# Thermal layer under a rotating crystal at small Prandtl number

**Statement annotated here.** A wide disk or crystal face turns at angular velocity $\Omega$ on a deep melt of kinematic viscosity $\nu$, thermal diffusivity $\alpha$ and conductivity $k$. For $\mathrm{Pr}=\nu/\alpha\to0$ the thermal layer has thickness $\delta=\alpha/(c\sqrt{\nu\Omega})$ with $c=$ 0.8845, and the heat flux into the face is $k\,\Delta T/\delta$ at every radius.

**Premises and conventions.** The flow is steady, laminar and axisymmetric. Density and material properties are constant, so buoyancy is left out, and so is viscous heating. The face is an infinite plane that neither grows nor melts. It has the uniform temperature $T_s$; the distant melt has $T_\infty=T_s+\Delta T$ with $\Delta T>0$ and does not rotate. The coordinate $z$ starts at the face and points into the melt. Velocities $u,v,w$ are radial, azimuthal (positive along the rotation) and axial, so an inflow towards the face has $w<0$. The heat flux $q$ counts positive towards the face: $q=k\,(dT/dz)_{z=0}$.

## Comment 1, on "the axial velocity depends on depth alone"

**Problem 1.** Let $\ell=\sqrt{\nu/\Omega}$ and $\zeta=z/\ell$. Show that
$$u=r\Omega F(\zeta),\qquad v=r\Omega G(\zeta),\qquad w=\sqrt{\nu\Omega}\,H(\zeta)$$
reduces the equations of motion to ordinary differential equations.

**Solution.** Continuity reads
$$\frac1r\frac{\partial(ru)}{\partial r}+\frac{\partial w}{\partial z}=\Omega\,(2F+H')=0 .$$
The melt far away does not rotate and has no radial velocity, so its pressure has no radial gradient. Take the pressure, apart from its hydrostatic part, as a function of $\zeta$ alone. In the radial equation the viscous terms that contain $r$-derivatives cancel, because $u$ is proportional to $r$:
$$\frac{\partial^2u}{\partial r^2}+\frac1r\frac{\partial u}{\partial r}-\frac{u}{r^2}=0 .$$
The same holds for $v$. Each remaining term carries the factor $r\Omega^2$. Dividing by it leaves
$$F^2-G^2+HF'=F'',\qquad 2FG+HG'=G'',\qquad H'=-2F .$$
The axial equation then fixes the pressure as a function of $\zeta$, which agrees with the form assumed for it. No slip at the face gives $F(0)=H(0)=0$ and $G(0)=1$. Far away $F,G\to0$, and $H\to-c$ with $c>0$. The inflow speed is therefore
$$W=c\sqrt{\nu\Omega},$$
the same at every radius. The number $c$ is not prescribed; the boundary conditions determine it.

## Comment 2, on "the constant follows from the boundary-value problem"

**Problem 2.** Remove $c$ from the equations and find the solution as a series in decaying exponentials.

**Solution.** Put $s=c\zeta$, $F=c^2f(s)$, $G=c^2g(s)$, $H=-c\,h(s)$. With primes now denoting $d/ds$, every term of the momentum equations carries $c^4$, and
$$f''+hf'=f^2-g^2,\qquad g''+hg'=2fg,\qquad h'=2f,\qquad h(\infty)=1 .$$
Where $f$ and $g$ are small, the linear part is $f''+f'=0$, whose decaying solution is $e^{-s}$. The quadratic terms then generate its powers. With $y=e^{-s}$ and two constants $a$ and $p$, write
$$f=\sum_{n\ge1}\varphi_n a^ny^n,\qquad g=\sqrt{p-1}\sum_{n\ge1}\gamma_n a^ny^n,\qquad \varphi_1=\gamma_1=1 .$$
Since $dy^n/ds=-n\,y^n$, integrating $h'=2f$ gives
$$h=1-2\sum_{n\ge1}\frac{\varphi_n a^ny^n}{n}.$$
Comparing powers of $y$ yields, for $n\ge2$,
$$n(n-1)\varphi_n=\sum_{k=1}^{n-1}\left[\left(1-\frac{2(n-k)}{k}\right)\varphi_k\varphi_{n-k}-(p-1)\gamma_k\gamma_{n-k}\right],$$
$$n(n-1)\gamma_n=2\sum_{k=1}^{n-1}\left(1-\frac{n-k}{k}\right)\varphi_k\gamma_{n-k}.$$
The first results are $\varphi_2=-p/2$, $\gamma_2=0$, $\varphi_3=p/4$ and $\gamma_3=-p/12$.

**Problem 3.** Obtain $c$ from the conditions at the face.

**Solution.** At the face $y=1$. The conditions $f=0$ and $h=0$ fix $a$ and $p$. The condition $G(0)=1$ then reads $c^2g(0)=1$, so
$$c=\frac{1}{\sqrt{g(0)}} .$$
To sum the alternating series at $y=1$, substitute $y=3x/(4-x)$, re-expand in $x$, keep powers through $x^{12}$ and set $x=1$. The binomial series turns this into a weight on each original coefficient:
$$w_n=3^n\sum_{m=n}^{12}\binom{m-1}{n-1}\frac{1}{4^m}.$$
Newton's method, started from $a=$ 1.2 and $p=$ 2.7, on the two conditions
$$\sum_{n=1}^{12}w_n\varphi_na^n=0,\qquad 1-2\sum_{n=1}^{12}\frac{w_n\varphi_na^n}{n}=0$$
gives $a=$ 1.182 and $p=$ 2.690. The weighted sum for $g(0)$ is 1.278, to which the $x^{12}$ term contributes 3 × 10⁻⁶ in magnitude. Hence
$c=$ 0.8845.

## Comment 3, on "the temperature does not depend on radius"

**Problem 4.** Show that a temperature $T(z)$ satisfies the full heat equation, and express the heat flux for any Prandtl number through $H$.

**Solution.** The steady heat equation is
$$u\frac{\partial T}{\partial r}+w\frac{\partial T}{\partial z}=\alpha\left(\frac{\partial^2T}{\partial r^2}+\frac1r\frac{\partial T}{\partial r}+\frac{\partial^2T}{\partial z^2}\right).$$
For $T=T(z)$ the radial convection term vanishes because its factor $\partial T/\partial r$ does, although $u$ itself grows with $r$. What remains contains $w(z)$ and no $r$, and both boundary temperatures are uniform. The form $T(z)$ is therefore consistent.

Let $\theta=(T-T_s)/\Delta T$. With primes again denoting $d/d\zeta$,
$$\theta''=\mathrm{Pr}\,H\,\theta',\qquad \theta(0)=0,\qquad\theta(\infty)=1 .$$
This is a first-order equation for $\theta'$:
$$\theta'(\zeta)=\theta'(0)\exp\left(\mathrm{Pr}\int_0^\zeta H\,d\zeta_1\right).$$
Integrating from the face to infinity and using $\theta(\infty)=1$ fixes the slope:
$$\theta'(0)=\left[\int_0^\infty\exp\left(\mathrm{Pr}\int_0^\zeta H\,d\zeta_1\right)d\zeta\right]^{-1},\qquad q=\frac{k\,\Delta T}{\ell}\,\theta'(0).$$
No radius appears in $q$.

## Comment 4, on "the velocity may be replaced by its far value"

**Problem 5.** The melt is at rest axially at the face itself, where $H(0)=0$. Prove that $H$ may nevertheless be replaced by $-c$ as $\mathrm{Pr}\to0$, and find the temperature profile.

**Solution.** Separate the far value from the integral of $H$:
$$\int_0^\zeta H\,d\zeta_1=-s+E(s),\qquad E(s)=\int_0^s(1-h)\,ds_1,\qquad s=c\zeta .$$
Since $1-h$ decays as $e^{-s}$, the function $E$ is bounded, $|E|\le M$. The substitution $t=\mathrm{Pr}\,s$ gives
$$\theta'(0)=\frac{c\,\mathrm{Pr}}{J},\qquad J=\int_0^\infty e^{-t}\,e^{\mathrm{Pr}\,E(t/\mathrm{Pr})}\,dt .$$
The second factor of the integrand lies between $e^{-M\mathrm{Pr}}$ and $e^{M\mathrm{Pr}}$. Hence $J$ lies between the same bounds and tends to 1, so that $\theta'(0)/(c\,\mathrm{Pr})\to1$.

The same bounds hold for the integral from 0 to a fixed $t$. Thus $\theta\to1-e^{-t}$. Written with dimensions,
$$t=c\,\mathrm{Pr}\,\frac z\ell=\frac{c\sqrt{\nu\Omega}}{\alpha}\,z=\frac z\delta,\qquad \delta=\frac{\alpha}{c\sqrt{\nu\Omega}},$$
$$T=T_\infty-\Delta T\,e^{-z/\delta},\qquad q=\frac{k\,\Delta T}{\delta}.$$
So $\delta$ is the depth at which the temperature deficit has fallen to $1/e$ of its value at the face. It is also the thickness of a motionless film that would conduct the same flux. The argument works because $\delta/\ell=1/(c\,\mathrm{Pr})$ grows without bound: the region where $H$ differs from $-c$ becomes a vanishing fraction of the thermal layer.

## Comment 5, on "for small Prandtl number"

**Problem 6.** Find the first correction to the limit. Evaluate it for a model semiconductor melt under a rotating crystal, with an assumed Prandtl number of 0.01.

**Solution.** Expand the second exponential in $J$ to first order. Let $E_\infty=E(\infty)$. The difference $E_\infty-E(s)$ is integrable over $s$, so replacing $E(t/\mathrm{Pr})$ by $E_\infty$ under the $t$-integral changes that integral by a term of order $\mathrm{Pr}$. Therefore
$$J=1+E_\infty\mathrm{Pr}+O(\mathrm{Pr}^2),\qquad q=\frac{k\,\Delta T}{\delta}\left[1-E_\infty\mathrm{Pr}+O(\mathrm{Pr}^2)\right].$$
Integrating the series for $1-h$ term by term gives
$$E_\infty=2\sum_{n\ge1}\frac{\varphi_na^n}{n^2}.$$
With the weights $w_n$ of Problem 3 this sum is $E_\infty=$ 1.61.

The correction has a geometric form. Since $\mathrm{Pr}\,\delta=\ell/c$, the equivalent film thickness is
$$\frac{k\,\Delta T}{q}=\delta+\frac{E_\infty}{c}\,\ell+O(\mathrm{Pr}\,\ell).$$
Near the face the inflow is slower than $W$ on average, and to this order its effect equals an added film of 1.82 viscous lengths $\ell$, whatever the thermal diffusivity.

For the model semiconductor melt, three values of the ratio $q\delta/(k\,\Delta T)$ compare as follows:

| Evaluation | $q\delta/(k\,\Delta T)$ |
|---|---|
| Limit $\mathrm{Pr}\to0$ | 1 |
| First-order formula | 0.9839 |
| Numerical integral $1/J$ | 0.9842 |

The ratio $\delta/\ell$ is 113 in this model.

Compared with the numerical integral $1/J$, the limit gives too high a flux and the first-order formula too low a one, and both errors grow with $\mathrm{Pr}$. The plot shows the ratio $q\delta/(k\,\Delta T)$, which depends on no parameter other than $\mathrm{Pr}$. Towards small $\mathrm{Pr}$ the first-order line merges with the numerical curve well before either reaches the limit.

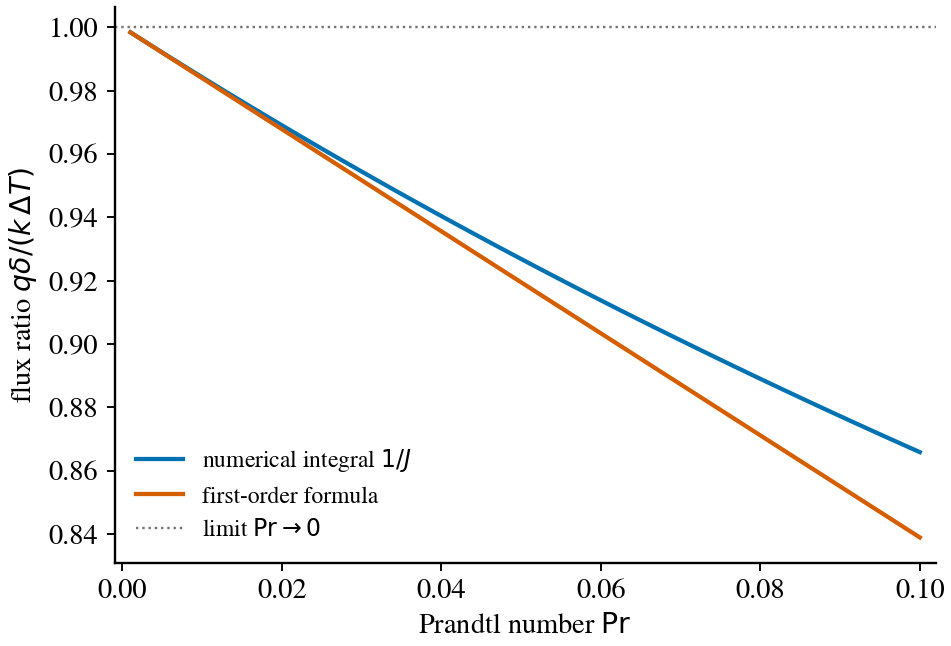

## Comment 6, on "conduction through the thermal layer"

**Problem 7.** The flux is written as $k\,\Delta T/\delta$. Show that it does not depend on $k$ when density $\rho$, specific heat $c_p$, $\nu$, $\Omega$ and $\Delta T$ are fixed, and trace where the heat balance closes.

**Solution.** Insert $\alpha=k/(\rho c_p)$ into $\delta$:
$$q=\frac{k\,\Delta T\,W}{\alpha}=\rho c_p W\,\Delta T=c\,\rho c_p\sqrt{\nu\Omega}\,\Delta T .$$
A larger $k$ thickens the layer in the same proportion, and the two changes cancel.

For the balance, integrate $\theta''=\mathrm{Pr}\,H\theta'$ over the melt. Integration by parts, with $H(0)=0$, $\theta(\infty)=1$ and $H'=-2F$, gives for any $\mathrm{Pr}>0$
$$\theta'(0)=2\,\mathrm{Pr}\int_0^\infty F\,(1-\theta)\,d\zeta .$$
The right side is the enthalpy deficit carried away by the radial outflow. As $\mathrm{Pr}\to0$ at fixed $\zeta$, Problem 5 gives $\theta\to0$. Since $F$ is integrable and $0\le\theta\le1$, the limit may be taken under the integral. The integral of $2F$ equals $H(0)-H(\infty)=c$, and $\theta'(0)/\mathrm{Pr}\to c$ follows again.

Melt thus arrives at $T_\infty$ with speed $W$, cools to $T_s$ while it crosses the thermal layer, and leaves sideways through the thin viscous layer at that temperature. The face receives the enthalpy difference $\rho c_pW\,\Delta T$ per unit area and time.

## Comment 7, on "apply the formula to a liquid metal"

**Problem 8.** A cooled disk of radius 50 mm turns at 1 revolution per second on molten tin. The distant tin is 10 K hotter than the disk face. Represent the tin by a model liquid with these assumed parameters:

| Assumed parameter | Value |
|---|---|
| Kinematic viscosity $\nu$ | 2.5 × 10⁻⁷ m²/s |
| Conductivity $k$ | 30 W/(m K) |
| Density $\rho$ | 7000 kg/m³ |
| Specific heat $c_p$ | 250 J/(kg K) |

Find the thermal thickness, the flux and the total heat current. Apply the infinite-disk flux over the whole face.

**Solution.** The angular velocity is $\Omega=2\pi$ times the number of revolutions per second, or 6.28 rad/s. The diffusivity $\alpha=k/(\rho c_p)$ is 1.71 × 10⁻⁵ m²/s, and $\mathrm{Pr}=\nu/\alpha$ is 0.0146. The chain of results then gives:

| Quantity | Formula | Value |
|---|---|---|
| Viscous length | $\ell=\sqrt{\nu/\Omega}$ | 0.199 mm |
| Inflow speed | $W=c\sqrt{\nu\Omega}$ | 1.11 mm/s |
| Thermal thickness | $\delta=\alpha/W$ | 15.5 mm |
| Heat flux, limit | $q=k\,\Delta T/\delta$ | 19.4 kW/m² |
| Heat current, limit | $\pi R^2q$ | 152 W |

Because $q$ has no radial dependence, the heat current is the flux times the disk area $\pi R^2$.

The finite Prandtl number lowers the flux. The first-order formula of Problem 6 gives 18.9 kW/m², and the numerical integral $J$ gives 19.0 kW/m². These values belong to the model liquid with the parameters assumed above.

The formula also fixes the response to the controls. Four times the rotation rate halves $\delta$ and doubles $q$. Doubling $k$ at fixed $\rho c_p$ doubles $\delta$ and leaves the limiting flux unchanged.